## Hole-radius sensitivity of a crossed oxide contact array

### Problem

A square array of vertical circular holes is cut through an SiO₂ film that lies on an absorbing substrate. Light falls on it at normal incidence, polarized along $x$, one of the two lattice directions.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| vacuum wavelength | $\lambda$ | 250 nm | given |
| pitch along $x$ and $y$ | $\Lambda$ | 40 nm | given |
| hole radius | $a$ | 12 nm | given |
| film thickness = hole depth | $d$ | 100 nm | given |
| repeatability of the reflectance | $\sigma_R$ | 0.0005 | given |
| permittivity of hole and cover | $\varepsilon_1$ | 1 | assumed |
| permittivity of the oxide | $\varepsilon_2$ | 2.25 | assumed |
| substrate index, real part | $n_s'$ | 1.5 | assumed |
| substrate index, imaginary part | $n_s''$ | 3.5 | assumed |

All permittivities are relative, and the numerical results are those of this model system.

(a) Derive the first-order change of a diffraction amplitude when a sharp wall moves.

(b) Check its sign and prefactor on a flat interface at oblique incidence.

(c) Find $dr/da$ for the zero reflected order of the array. Use a long-wave model: the mean horizontal field obeys the wave equation of a uniform film, and within each horizontal plane the field has the static pattern of a hole in a circular cell of area $\Lambda^2$.

(d) Find $dR/da$ for the reflectance $R=|r|^2$, and the radius uncertainty that corresponds to $\sigma_R$.

### Solution

#### (a) The shape derivative

**Conventions.** Fields vary as $e^{-i\omega t}$, and $k_0=\omega/c=2\pi/\lambda$. The $z$ axis points up into the cover, whose permittivity is 1. All media are nonmagnetic with scalar permittivity $\varepsilon$, so that

$$\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad \nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\,\mathbf E .$$

A plane wave of unit amplitude comes from above. A reflected order $m$ has the field $\mathbf E_m e^{i\mathbf k_m\cdot\mathbf r}$ with real $\mathbf k_m$ and vertical component $k_{zm}>0$. Its amplitude in a real unit polarization $\mathbf q\perp\mathbf k_m$ is $r_m=\mathbf q\cdot\mathbf E_m$.

The reciprocal field $\tilde{\mathbf E}$ is the full solution for the same unperturbed structure when the incident wave is $\mathbf q\,e^{-i\mathbf k_m\cdot\mathbf r}$. This wave is launched back along the order. Products of the two fields below contain no complex conjugation.

**Reciprocity.** Let the permittivity change from $\varepsilon$ to $\varepsilon+\Delta\varepsilon$, and let $\mathbf E'$, $\mathbf H'$ be the perturbed fields. Maxwell's equations give

$$\nabla\cdot(\mathbf E'\times\tilde{\mathbf H}-\tilde{\mathbf E}\times\mathbf H')=-i\omega\varepsilon_0\,\Delta\varepsilon\,\tilde{\mathbf E}\cdot\mathbf E' .$$

For the unperturbed fields $\mathbf E$, $\mathbf H$ the right side is zero. Subtract that equation and write $\delta\mathbf E=\mathbf E'-\mathbf E$, $\delta\mathbf H=\mathbf H'-\mathbf H$. These differences contain outgoing waves, since the incident wave cancels.

Now integrate over one unit cell of area $A$, between a horizontal plane in the cover and one in the substrate.

- The side faces cancel in pairs, because the two fields have opposite Bloch wave vectors.
- Two waves that both leave the structure on the same side contribute nothing. After integration over the cell, the surviving pairs have wave vectors $\mathbf k=(\boldsymbol\kappa,k_z)$ and $\tilde{\mathbf k}=(-\boldsymbol\kappa,k_z)$. Transversality gives $\mathbf E\cdot\tilde{\mathbf k}=2k_zE_z$ and $\tilde{\mathbf E}\cdot\mathbf k=2k_z\tilde E_z$. The vertical flux is proportional to $E_z(\tilde{\mathbf E}\cdot\mathbf k)-\tilde E_z(\mathbf E\cdot\tilde{\mathbf k})=0$.
- What remains in the cover is the product of order $m$ of $\delta\mathbf E$ with the incident part of $\tilde{\mathbf E}$.

For that last pair, $\delta\mathbf H_m=\mathbf k_m\times\delta\mathbf E_m/(\omega\mu_0)$ and $\tilde{\mathbf H}=-\mathbf k_m\times\mathbf q/(\omega\mu_0)$, apart from the phase factors, whose product is 1. Each of the two cross products contributes $-\mathbf k_m\,\delta r_m/(\omega\mu_0)$. Hence

$$-\frac{2k_{zm}A}{\omega\mu_0}\,\delta r_m=-i\omega\varepsilon_0\int_{\rm cell}\Delta\varepsilon\,\tilde{\mathbf E}\cdot\mathbf E'\,dV ,$$

$$\boxed{\;\delta r_m=\frac{ik_0^2}{2k_{zm}A}\int_{\rm cell}\Delta\varepsilon\,\tilde{\mathbf E}\cdot\mathbf E'\,dV\;}\tag{1}$$

No small quantity has been dropped so far: $\mathbf E'$ is the perturbed field.

**A moving wall.** Let a smooth wall move by a small distance $h$ from material 1 into material 2. In a shell of thickness $h>0$, material 2 is replaced by material 1, so $\Delta\varepsilon=\varepsilon_1-\varepsilon_2$. With $\mathbf D=\varepsilon\mathbf E$, the tangential field $\mathbf E_t$ and the normal component $D_n$ are continuous at the wall. To lowest order in $h$ the two fields in the shell are therefore

$$\mathbf E'=\mathbf E_t+\frac{D_n}{\varepsilon_1}\,\mathbf n,\qquad
\tilde{\mathbf E}=\tilde{\mathbf E}_t+\frac{\tilde D_n}{\varepsilon_2}\,\mathbf n .$$

The perturbed field lives in the new material of the shell and the reciprocal field in the old one. Their product brings in $(\varepsilon_1-\varepsilon_2)/(\varepsilon_1\varepsilon_2)=-(1/\varepsilon_1-1/\varepsilon_2)$, and (1) becomes

$$\boxed{\;\delta r_m=\frac{ik_0^2}{2k_{zm}A}\int_{\rm wall}h\left[(\varepsilon_1-\varepsilon_2)\,\mathbf E_t\cdot\tilde{\mathbf E}_t-\left(\frac1{\varepsilon_1}-\frac1{\varepsilon_2}\right)D_n\tilde D_n\right]dS\;}\tag{2}$$

For $h<0$ the roles of the two materials in the shell are exchanged. Both $\Delta\varepsilon$ and the sign of $h$ change, and (2) keeps its form.

#### (b) Check on a flat interface

Let material 1, with $\varepsilon_1=1$, fill $z>0$, and let material 2, with $\varepsilon_2=\varepsilon$, fill $z<0$. The wave arrives at angle $\theta$ with its electric field in the plane of incidence. Choose the polarization vectors $(\cos\theta,0,\sin\theta)$ for the incident wave and $\mathbf q=(-\cos\theta,0,\sin\theta)$ for the reflected one. Then

$$r_p=\frac{\varepsilon\cos\theta-\sqrt{\varepsilon-\sin^2\theta}}{\varepsilon\cos\theta+\sqrt{\varepsilon-\sin^2\theta}},\qquad
E_t=(1-r_p)\cos\theta,\qquad D_n=(1+r_p)\sin\theta .$$

The reciprocal field is the mirror image under $x\to-x$, so $\tilde E_t=-E_t$ and $\tilde D_n=D_n$. Lowering the interface by $h$ pushes material 1 into material 2, and (2) gives

$$\frac{\delta r}{h}=\frac{ik_0}{2\cos\theta}\left[-(1-\varepsilon)(1-r_p)^2\cos^2\theta-\left(1-\frac1\varepsilon\right)(1+r_p)^2\sin^2\theta\right].$$

Inserting $r_p$ reduces the right side to $2ik_0\cos\theta\;r_p$. This is the derivative at $h=0$ of $r_p\,e^{2ik_0h\cos\theta}$, the amplitude of an interface lowered by $h$. The check involves both terms of (2), their relative sign and the prefactor.

#### (c) The zero order of the hole array

Because $\Lambda<\lambda$, the zero order is the sole propagating order in the cover at normal incidence. For this order $k_{zm}=k_0$ and $A=\Lambda^2$. With $\mathbf q=\hat{\mathbf x}$ the wave launched back is the original incident wave, so $\tilde{\mathbf E}=\mathbf E$. A growing hole pushes material 1 into the oxide, with $h=\delta a$ on the whole side wall.

**Field at the wall.** Let the circular cell have radius $b$, with $\pi b^2=\Lambda^2$, and define

$$\beta=\frac{\varepsilon_1-\varepsilon_2}{\varepsilon_1+\varepsilon_2},\qquad f=\frac{a^2}{b^2}=\frac{\pi a^2}{\Lambda^2}.$$

In polar coordinates $(\rho,\vartheta)$ about the hole axis, the static potential is

$$V=-E_L(1-\beta)\rho\cos\vartheta\quad(\rho<a),\qquad
V=-E_L\left(\rho-\frac{\beta a^2}{\rho}\right)\cos\vartheta\quad(a<\rho<b).$$

It is continuous at $\rho=a$. The normal component of $\mathbf D$ is continuous as well, because $\varepsilon_1(1-\beta)=\varepsilon_2(1+\beta)$. At the wall,

$$E_t=-(1-\beta)E_L\sin\vartheta,\qquad D_n=\varepsilon_1(1-\beta)E_L\cos\vartheta .$$

At $\rho=b$ the potential and the flux must match those of a uniform medium of permittivity $\varepsilon_e$ that carries the mean field $E$:

$$E=E_L(1-f\beta),\qquad \varepsilon_eE=\varepsilon_2E_L(1+f\beta)
\quad\Rightarrow\quad \varepsilon_e=\varepsilon_2\,\frac{1+f\beta}{1-f\beta}.$$

**Integral around the hole.** Both $\sin^2\vartheta$ and $\cos^2\vartheta$ integrate to $\pi$, so the bracket of (2) gives

$$\oint[\dots]\,a\,d\vartheta=\pi a(1-\beta)^2E_L^2(\varepsilon_1-\varepsilon_2)\left(1+\frac{\varepsilon_1}{\varepsilon_2}\right)=4\pi a\,\varepsilon_2\beta E_L^2 .$$

The normal term supplies the fraction $\varepsilon_1/(\varepsilon_1+\varepsilon_2)$ = 0.308 of this integral.

**Integral over the depth.** The film occupies $-d<z<0$. Let $n_e=\sqrt{\varepsilon_e}$, $n_s=n_s'+in_s''$, $\varphi=k_0n_ed$, and

$$r_{01}=\frac{1-n_e}{1+n_e},\qquad r_{12}=\frac{n_e-n_s}{n_e+n_s}.$$

With the phase reference at $z=0$, the continuity of the mean field and of its derivative at both film surfaces gives

$$r=\frac{r_{01}+r_{12}e^{2i\varphi}}{1+r_{01}r_{12}e^{2i\varphi}},\qquad
E(z)=B\left(e^{-ik_0n_ez}+r_{12}e^{2i\varphi}e^{ik_0n_ez}\right),\qquad
B=\frac{1+r_{01}}{1+r_{01}r_{12}e^{2i\varphi}} .$$

The depth integral of the squared field is

$$J=\int_{-d}^{0}E^2\,dz=B^2\left[\frac{(e^{2i\varphi}-1)(1+r_{12}^2e^{2i\varphi})}{2ik_0n_e}+2r_{12}e^{2i\varphi}d\right].$$

Combining the two integrals with $E_L=E/(1-f\beta)$ yields the working formula

$$\boxed{\;\frac{dr}{da}=\frac{2\pi i\,k_0\,a\,\varepsilon_2\,\beta}{\Lambda^2(1-f\beta)^2}\;J\;}\tag{3}$$

Its unit is nm⁻¹ · nm · nm⁻² · nm = nm⁻¹.

**Independent route.** Differentiating the effective permittivity gives

$$\frac{d\varepsilon_e}{da}=\frac{4\pi a\,\varepsilon_2\beta}{\Lambda^2(1-f\beta)^2}.$$

Equation (1), applied to first order to a uniform film whose permittivity changes by $\delta\varepsilon_e$, gives $\delta r=(ik_0/2)\,J\,\delta\varepsilon_e$. The product of the two results is (3). The wall integral and the derivative of the effective-film amplitude thus agree within the model.

**Numbers.** The real intermediate quantities are:

| Quantity | Value |
|---|---|
| $k_0$ | 0.02513 nm⁻¹ |
| $\beta$ | −0.3846 |
| $f$ | 0.2827 |
| $\varepsilon_e$ | 1.809 |
| $n_e$ | 1.345 |
| $\varphi$ | 3.380 rad |
| $r_{01}$ | −0.1471 |

The complex quantities follow from them:

| Quantity | Real part | Imaginary part | Unit |
|---|---|---|---|
| $r_{12}$ | −0.6239 | −0.4628 | 1 |
| $B$ | 0.8044 | −0.07856 | 1 |
| $r$ | −0.5254 | −0.6128 | 1 |
| $J$ | −57.52 | −77.88 | nm |
| $dr/da$ | −0.06493 | 0.04795 | nm⁻¹ |

The last row is the required amplitude sensitivity.

#### (d) Reflectance and radius uncertainty

From $R=rr^*$,

$$\frac{dR}{da}=2\,\mathrm{Re}\left(r^*\frac{dr}{da}\right).$$

The reflectance is $R$ = 0.6515, and its radius derivative is

$dR/da$ = 0.00946 nm⁻¹.

The reflectance therefore rises as the holes widen at this working point. To first order the given repeatability corresponds to

$$\sigma_a=\frac{\sigma_R}{|dR/da|},$$

which is 0.0528 nm.

A finite change of radius tests the derivative. Evaluating $R$ from the film formula at radii of 11.5 nm and 12.5 nm gives 0.64665 and 0.65610. Their difference divided by the change of radius is 0.00945 nm⁻¹, which agrees with $dR/da$ to within one percent.

The test of the derivative by a finite change of radius extends to a wider range when $R$ from the film formula is plotted against $a$, together with the tangent at the given radius of 12 nm; the wavelength is 250 nm, the pitch 40 nm and the film thickness 100 nm. The tangent follows the curve closely near the given radius. For wider holes the curve bends below it and passes through a maximum, where the first-order sensitivity of the reflectance vanishes.

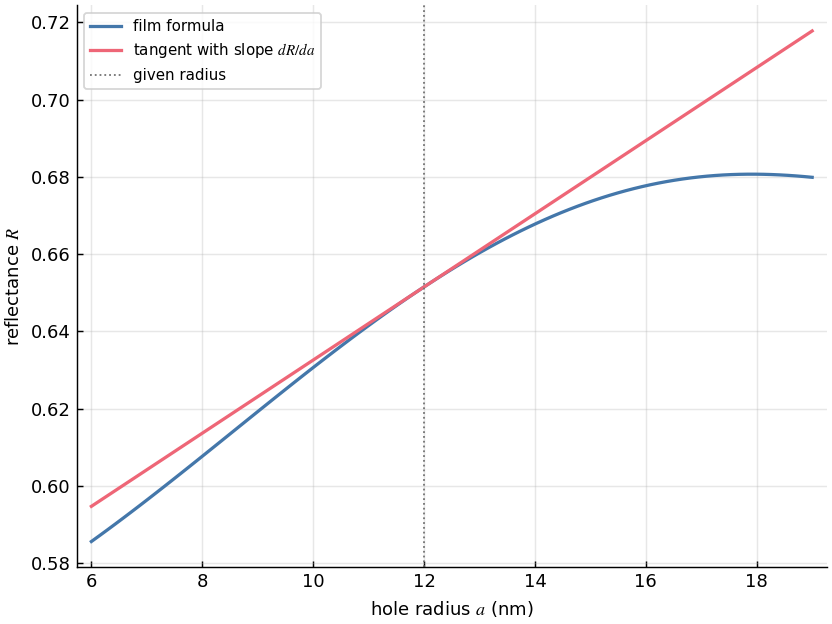

#### Why the mixed product matters

Suppose the bracket in (2) were replaced by $(\varepsilon_1-\varepsilon_2)\,\mathbf E\cdot\tilde{\mathbf E}$, with both fields taken on the same side of the wall. The integral around the hole would then be multiplied by

$$1-\beta\quad\text{(fields on the hole side)},\qquad \frac{1+\beta^2}{1-\beta}\quad\text{(fields on the oxide side)} .$$

For the assumed permittivities these factors are 1.38 and 0.829. The first choice overstates the magnitude of the radius sensitivity and the second understates it. Both errors come from the normal field, which jumps at the wall. Equation (2) removes the ambiguity because it contains the continuous components $\mathbf E_t$ and $D_n$.